# Term energies of pp′: notes on N⁺ 2p3p

## The statement

**Which energy is meant.** Take the configuration $1s^22s^22p\,3p$ of N⁺ with a fixed nucleus and a nonrelativistic, spin-independent Hamiltonian, in atomic units (energy unit $E_h$). The term energies are the eigenvalues of this Hamiltonian within the $6\times6=36$ determinants of the configuration, built from one set of orthonormal central-field orbitals. The outer orbitals are $u_a(r)Y_{1m}/r$ for 2p and $u_b(r)Y_{1m}/r$ for 3p. The radial functions are real, regular at the origin and exponentially decaying.

**Why the core drops out.** Closed shells are spherical and have zero spin. Their direct and exchange fields, like the kinetic energy and the nuclear attraction, therefore act on an outer electron as a rotationally invariant, spin-independent operator. Together with the core energy these add one constant to all 36 states. Energies are measured from that constant, and what remains is

$$V=\frac1{r_{12}}=\sum_k w_k(r_1,r_2)\,P_k(\cos\omega),\qquad w_k=\frac{r_<^k}{r_>^{k+1}}.$$

Here $P_k$ is a Legendre polynomial, $\omega$ is the angle between the position vectors, and $r_<$ and $r_>$ are the smaller and larger radius.

**Upper and lower indices.** With $\rho=u_au_b$, the direct and exchange integrals are

$$F^k=\iint u_a^2(r_1)\,u_b^2(r_2)\,w_k\,dr_1dr_2,\qquad G^k=\iint\rho(r_1)\,\rho(r_2)\,w_k\,dr_1dr_2 .$$

The superscript $k$ is a label. Put $F_0=F^0$, $G_0=G^0$, $F_2=F^2/25$ and $G_2=G^2/25$. With upper signs for singlets and lower signs for triplets, the result to be derived is

$$\begin{aligned}E({}^{1,3}S)&=F_0+10F_2\pm(G_0+10G_2),\\E({}^{1,3}P)&=F_0-5F_2\mp(G_0-5G_2),\\E({}^{1,3}D)&=F_0+F_2\pm(G_0+G_2).\end{aligned}\tag{1}$$

## Route A: determinants and diagonal sums

**Which terms occur.** Label a determinant by $(m,m_s)$ of the 2p electron and $(m',m_s')$ of the 3p electron. The radial functions differ, so the Pauli principle excludes no combination. For $M_L=2,1,0$ there are $1,2,3$ determinants with $M_S=1$, which requires one each of $^3D$, $^3P$ and $^3S$. With $M_S=0$ there are $2,4,6$, which adds one each of $^1D$, $^1P$ and $^1S$.

**Why diagonal elements suffice.** $V$ commutes with $\mathbf L$ and $\mathbf S$. Its matrix splits into blocks of fixed $(M_L,M_S)$, and a term has the same energy in every block in which it appears. A trace does not depend on the basis. The diagonal elements of a block therefore add up to the sum of the energies of the terms with $L\ge|M_L|$ and $S\ge|M_S|$.

**The diagonal elements.** For orthonormal spin orbitals, the Slater–Condon rule gives $J-\delta_{m_sm_s'}K$, with $J$ the direct and $K$ the exchange element. The addition theorem of spherical harmonics turns these into

$$J=\sum_kc^k(m,m)\,c^k(m',m')\,F^k,\qquad K=\sum_k\left[c^k(m,m')\right]^2G^k,$$

$$c^k(m,m')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{1m}^*\,Y_{k,m-m'}\,Y_{1m'}\,d\Omega .$$

Parity and the triangle rule leave $k=0$ and $k=2$. Orthonormality gives $c^0(m,m')=\delta_{mm'}$. The modulus of $c^2$ is symmetric in its arguments, and with $t=\cos\theta$,

$$\begin{aligned}c^2(0,0)&=\tfrac32\int_{-1}^1t^2P_2(t)\,dt=\tfrac25,\\c^2(\pm1,\pm1)&=\tfrac34\int_{-1}^1(1-t^2)P_2(t)\,dt=-\tfrac15,\\|c^2(\pm1,0)|&=\tfrac{3\sqrt3}4\int_{-1}^1t^2(1-t^2)\,dt=\tfrac{\sqrt3}5,\\|c^2(\pm1,\mp1)|&=\tfrac{3\sqrt6}{16}\int_{-1}^1(1-t^2)^2\,dt=\tfrac{\sqrt6}5.\end{aligned}$$

Each product of two of these has the denominator 25 that was absorbed into $F_2$ and $G_2$.

| $M_L$ | $(m,m')$ | $J$ | $K$ |
|---|---|---|---|
| 2 | $(1,1)$ | $F_0+F_2$ | $G_0+G_2$ |
| 1 | $(1,0)$, $(0,1)$ | $F_0-2F_2$ | $3G_2$ |
| 0 | $(1,-1)$, $(-1,1)$ | $F_0+F_2$ | $6G_2$ |
| 0 | $(0,0)$ | $F_0+4F_2$ | $G_0+4G_2$ |

**Triplets first.** For $M_S=1$ the spins are parallel and each determinant contributes $J-K$. The three traces are

$$\begin{aligned}E({}^3D)&=F_0+F_2-G_0-G_2,\\E({}^3D)+E({}^3P)&=2F_0-4F_2-6G_2,\\E({}^3D)+E({}^3P)+E({}^3S)&=3F_0+6F_2-G_0-16G_2.\end{aligned}$$

Subtracting each line from the next gives

$$E({}^3P)=F_0-5F_2+G_0-5G_2,\qquad E({}^3S)=F_0+10F_2-G_0-10G_2 .$$

**Where the reversed sign comes from.** Both determinants with $M_L=1$ have $m\ne m'$, so their trace contains no $G_0$. The $-G_0$ of $^3D$ must be cancelled by $+G_0$ in $^3P$.

**Then the singlets.** For $M_S=0$ the spins are opposite, so each pair $(m,m')$ occurs twice and contributes $J$ each time. The traces for $M_L=2,1,0$ are $2F_0+2F_2$, $4F_0-8F_2$ and $6F_0+12F_2$. The first trace and the successive differences give

$$\begin{aligned}E({}^1D)+E({}^3D)&=2(F_0+F_2),\\E({}^1P)+E({}^3P)&=2(F_0-5F_2),\\E({}^1S)+E({}^3S)&=2(F_0+10F_2).\end{aligned}$$

Removing the known triplet energies leaves the three singlet energies of (1).

## Route B: Cartesian tensors and exchange symmetry

**A pair of p electrons is a 3 × 3 matrix.** Let $\mathbf n$ be a unit vector, let angular integrals be averages over the sphere, and sum over repeated Cartesian indices. Isotropy and $n_in_i=1$ fix the averages

$$\overline{n_in_j}=\tfrac13\delta_{ij},\qquad\overline{n_in_jn_kn_l}=\tfrac1{15}(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).$$

The functions $\sqrt3\,n_i$ are thus an orthonormal p basis. A normalised angular function of two p electrons is

$$\Phi_T(\mathbf n_1,\mathbf n_2)=3\,T_{ij}\,n_{1i}\,n_{2j},\qquad T_{ij}^*T_{ij}=1 .$$

Under rotations $T$ splits into a multiple of the unit matrix ($L=0$), an antisymmetric part ($L=1$) and a symmetric traceless part ($L=2$). Interchanging $\mathbf n_1$ and $\mathbf n_2$ transposes $T$, so it multiplies $\Phi_T$ by $(-1)^L$.

**The interaction as a map of matrices.** A product $n_in_p$ contains spherical harmonics of ranks 0 and 2, so the other multipoles of $V$ average to zero. The monopole $P_0=1$ leaves $T$ unchanged. For the quadrupole, define $Q_{kl}=n_kn_l-\tfrac13\delta_{kl}$, so that

$$P_2(\mathbf n_1\cdot\mathbf n_2)=\tfrac32\,Q_{kl}(\mathbf n_1)\,Q_{kl}(\mathbf n_2).$$

The averages above give the one-electron element

$$\langle i|Q_{kl}|p\rangle=\tfrac15\left(\delta_{ik}\delta_{pl}+\delta_{il}\delta_{pk}-\tfrac23\delta_{ip}\delta_{kl}\right).$$

Contracting two such elements over $k$ and $l$ yields

$$\langle ij|P_2|pq\rangle=\tfrac1{25}\left(3\delta_{ij}\delta_{pq}+3\delta_{iq}\delta_{jp}-2\delta_{ip}\delta_{jq}\right).$$

Within the p functions, $25P_2$ therefore acts as

$$T\;\longmapsto\;3(\operatorname{tr}T)\,\mathbb 1+3T^{\mathsf T}-2T .$$

**The three eigenvalues.** Each of the three parts of $T$ is an eigenvector of this map, with eigenvalue $f_L$:

- The unit matrix gives $f_0=9+3-2=10$.
- An antisymmetric matrix gives $f_1=-3-2=-5$.
- A symmetric traceless matrix gives $f_2=3-2=1$.

**Where spin enters.** The singlet spin function is antisymmetric and the triplet functions are symmetric. The spatial function must then have exchange symmetry $\sigma=+1$ for singlets and $\sigma=-1$ for triplets. The angular factor supplies $(-1)^L$, so the radial factor must supply $\eta=\sigma(-1)^L$:

$$\Psi=\frac{u_a(r_1)u_b(r_2)+\eta\,u_b(r_1)u_a(r_2)}{\sqrt2\,r_1r_2}\;\Phi_T(\mathbf n_1,\mathbf n_2).$$

Orthogonality of $u_a$ and $u_b$ makes the norm 1. Nine angular functions times four spin functions exhaust the 36 states. $V$ is diagonal in them, because it is spin independent and the $\Phi_T$ are chosen as orthonormal eigenvectors of both multipoles.

**The energy.** Average $w_k$ over the square of the radial factor. The two squared terms together give $F^k$, and the cross term gives $\eta G^k$. Multiplying by the angular eigenvalues, 1 for $k=0$ and $f_L/25$ for $k=2$, gives

$$E=F_0+f_LF_2+\sigma(-1)^L\,(G_0+f_LG_2).\tag{2}$$

With $f_L=10,-5,1$ this is (1). The same $f_L$ multiplies $F_2$ and $G_2$ because the direct and cross terms share one angular integral.

## What each route assumes

**Both routes** use a spin-independent Hamiltonian, a single configuration with a closed core, and orthonormal orbitals whose radial functions are the same for all six terms. These premises are the range of validity of (1). Neither route uses the shape of the radial functions.

**Route A** also uses the Slater–Condon rule, the commutation of $V$ with $\mathbf L$ and $\mathbf S$, and the fact that each pair $(L,S)$ occurs once. That fact lets each subtraction isolate one energy; for a repeated term the traces would give the sum of its energies. The route needs no eigenfunctions and no off-diagonal elements.

**Route B** uses the presence of just two electrons outside the core, so that a state factors into spatial and spin functions of definite exchange symmetry. It also needs both electrons to be p electrons, so that $T$ is a square matrix and interchange is transposition. It needs no traces over determinants and no $c^k$, and it supplies the eigenfunctions.

## Reading the result

**The condition for an inverted P pair.** From (1),

$$E({}^3P)-E({}^1P)=2(G_0-5G_2),$$

so $^1P$ lies below $^3P$ when $G_0>5G_2$.

**The premises guarantee that condition.** Define

$$y_k(r)=\frac r{2k+1}\int_0^\infty w_k(r,s)\,\rho(s)\,ds .$$

Differentiating twice gives

$$-y_k''+\frac{k(k+1)}{r^2}\,y_k=\frac\rho r .$$

Each $y_k$ is bounded and vanishes at the origin, and $y_k'$ vanishes at infinity, so integration by parts leaves no boundary terms. Multiplying the equation by $y_k$ and integrating gives

$$\frac{G^k}{2k+1}=\int_0^\infty\left[(y_k')^2+\frac{k(k+1)}{r^2}\,y_k^2\right]dr .$$

Multiplying the $k=0$ equation by $y_2$ instead gives $\int y_0'y_2'\,dr=G^2/5$. Since $G^2/5=5G_2$, these relations combine to

$$G_0-5G_2=\int_0^\infty\left[(y_0'-y_2')^2+\frac{6y_2^2}{r^2}\right]dr .$$

Unless $\rho$ vanishes identically, $G_0$, $G_2$ and $G_0-5G_2$ are therefore positive. The lower member of each pair is the one with the antisymmetric radial factor, $\eta=-1$: these are $^3S$, $^1P$ and $^3D$.

**Which spin average gives 3/2.** The unweighted mean $\bar E_L$ of singlet and triplet cancels the exchange part of (2), leaving $F_0+f_LF_2$. Since $F_2$ has a nonnegative integrand and is positive,

$$\frac{\bar E_S-\bar E_D}{\bar E_D-\bar E_P}=\frac{9F_2}{6F_2}=\frac32 .$$

The mean $\tilde E_L$ with weights $2S+1$ retains $-\tfrac12(-1)^L(G_0+f_LG_2)$. It obeys

$$(\tilde E_S-\tilde E_D)-\tfrac32(\tilde E_D-\tilde E_P)=\tfrac32(G_0-5G_2)>0,$$

so the ratio 3/2 belongs to the unweighted mean.

**A model of N⁺ 2p3p in numbers.** Take hydrogenic orbitals with one assumed effective charge $Z^*$ = 2; the common charge makes them orthogonal. With $x=Z^*r$,

$$u_a=\sqrt{\frac{Z^*}{24}}\;x^2e^{-x/2},\qquad u_b=\frac{4\sqrt{Z^*}}{81\sqrt6}\;x^2(6-x)\,e^{-x/3}.$$

The radial integrals are proportional to $Z^*$. They give $F_0$ = 5.11 eV, $F_2$ = 0.0563 eV, $G_0$ = 0.539 eV and $G_2$ = 0.0247 eV. The model's term energies, measured from $F_0$, are:

| | Singlet (eV) | Triplet (eV) | Unweighted mean (eV) |
|---|---|---|---|
| $S$ | 1.349 | -0.222 | 0.563 |
| $P$ | -0.698 | 0.134 | -0.282 |
| $D$ | 0.620 | -0.508 | 0.056 |

In this model the ascending order is $^1P$, $^3D$, $^3S$, $^3P$, $^1D$, $^1S$, and $^1P$ lies 0.832 eV below $^3P$.

How does exchange turn the three mean energies into this order of six terms? The plot shows the energies (1) for $Z^*$ = 2, measured from $F_0$, with $F_2$ held fixed and both $G_0$ and $G_2$ multiplied by a factor $\lambda$, so that $\lambda=0$ gives the unweighted means, spaced in the ratio 3/2, and $\lambda=1$ gives the model's terms. As $\lambda$ grows, the singlet rises for $S$ and $D$ but falls for $P$, and three crossings produce the final order: $^3P$ rises above $^3D$, and $^3S$ drops below first $^1D$ and then $^3P$.

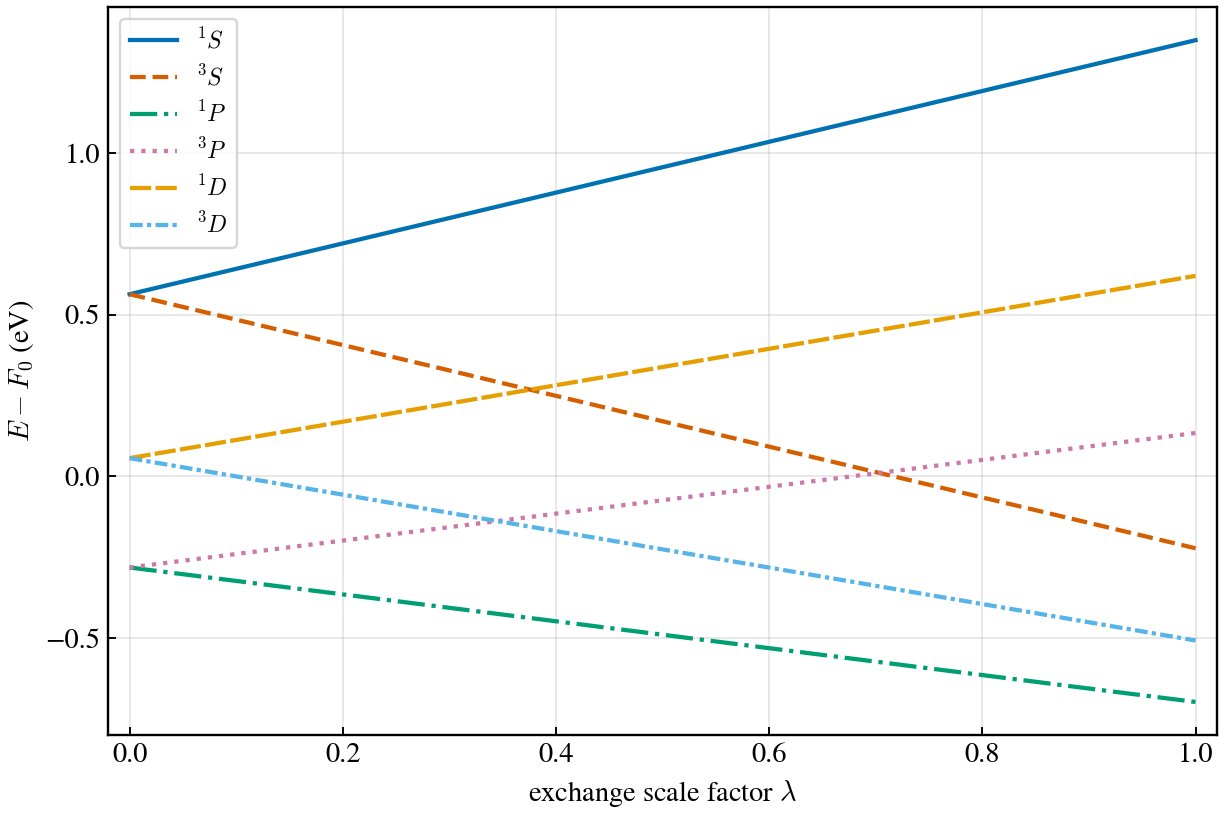

